For a carrier crossing a uniform field, the quick transit estimate is $x = v_\infty t$, with $v_\infty$ the steady drift velocity. The momentum and energy balance model below starts the carriers from rest, at lattice temperature. Its parameters are close to those of holes in silicon, except for the energy relaxation time, $\tau_E = 0.43$ ps. The next calculation should therefore vary $\tau_E$.

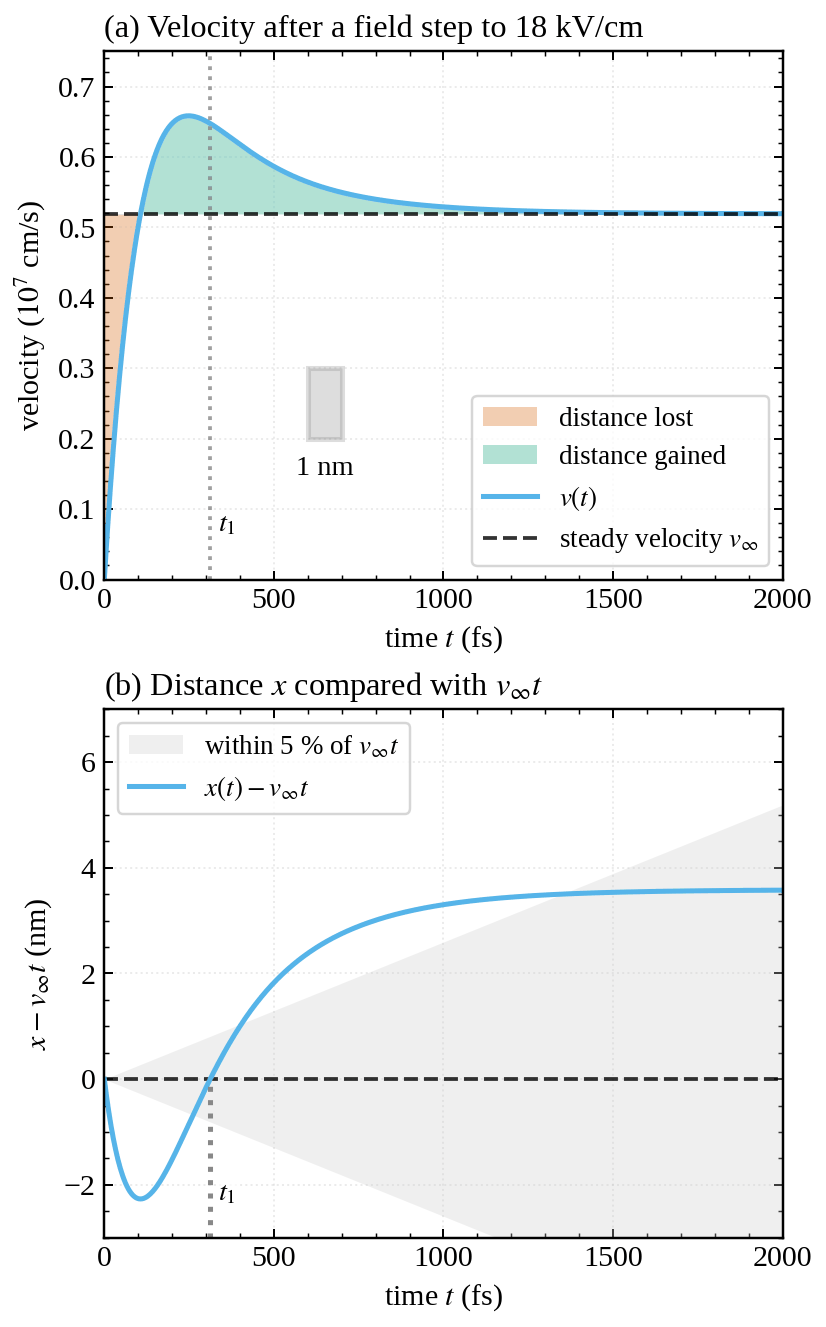

**What to record.** In (b), the curve enters the grey band twice. The first visit, around $t_1$, is a cancellation: the orange and teal areas in (a) balance while the velocity is still well above the dashed line. The second entry, near 1.35 ps, is lasting. From there on, about 70 nm of travel, $v_\infty t$ is good to 5 %. Record the time and distance of this last entry.

**Runs.** Repeat at 18 kV/cm with $\tau_E$ = 0.2 and 0.3 ps. Scale the coefficient that links damping to carrier energy as $1/\tau_E$, which keeps $v_\infty$ fixed.

**Expected result.** Damping builds up sooner, so the teal area should shrink while the orange one barely changes. The final plateau in (b) should drop. If the curve no longer rises above the band, its first entry becomes the lasting one, and the formula works from roughly 0.3 ps, or 15 nm.

Time and hardware: the run behind this needed 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
